Put a phosphorus atom in a hard spherical box and its electrons lose a little room. Each level is pushed upwards, and the push fades as the wall moves out. The green points in panel (b) show this for the outermost occupied level, 3p, calculated with density-functional theory for a spherical atom. The energy of the level itself isn't plotted, but three readings are enough to recover it.

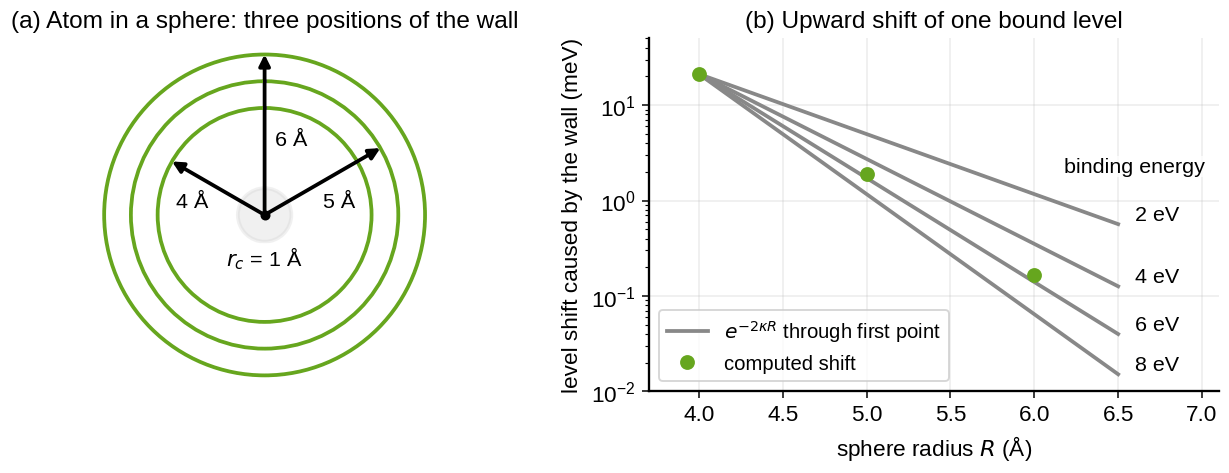

The vertical scale is logarithmic, so the small ticks between powers of ten crowd together towards the top of each decade. With that in mind, the eye gets about this far:

| Wall radius $R$ (Å) | Shift (meV) | Factor lost since the previous row |
|---|---|---|
| 4 | 21 ± 1 | – |
| 5 | 1.9 ± 0.1 | about 11 |
| 6 | 0.17 ± 0.01 | about 11 |

The last column holds the clue. Equal steps outwards divide the shift by nearly equal factors, which is how an exponential behaves. Outside the atom, the wave of a bound electron dies away roughly as $e^{-\kappa r}$, where $r$ is the distance from the nucleus. The wall feels the square of that wave, so the shift falls roughly as $e^{-2\kappa R}$. From the first and last rows, 2 Å apart,

$$\kappa \approx \frac{\ln(21/0.17)}{2\times 2\ \text{Å}} \approx 1.20\ \text{Å}^{-1}.$$

Quantum mechanics ties this decay rate to $B$, the depth of the calculated level below zero, which the figure calls the binding energy:

$$B=\frac{\hbar^2\kappa^2}{2m}\approx 3.81\ \text{eV Å}^2\times(1.20\ \text{Å}^{-1})^2\approx 5.5\ \text{eV}.$$

Here $m$ is the electron mass and $\hbar$ the reduced Planck constant. Now check the result against the grey lines, each drawn for one binding energy. Find the two that enclose the green point at 6 Å, and see which of them it lies closer to. Their labels should bracket 5.5 eV, with the closer label on the correct side.

Pushing the first and last readings to the ends of their ranges moves $B$ only between about 5.3 and 5.8 eV. The level calculated directly for the free atom lies 5.61 eV below zero, inside that range. The agreement needn't be perfect: at these distances the atom's remaining pull and the electron's angular momentum still alter the decay slightly. What the readings recover is the level of this calculation, not the cost of removing an electron from a real phosphorus atom, which is about 10.5 eV.

So shifts of thousandths of an electronvolt and less have revealed an energy of several electronvolts. Their absolute size never mattered: if every shift were doubled, the ratios, and with them $B$, would stay the same.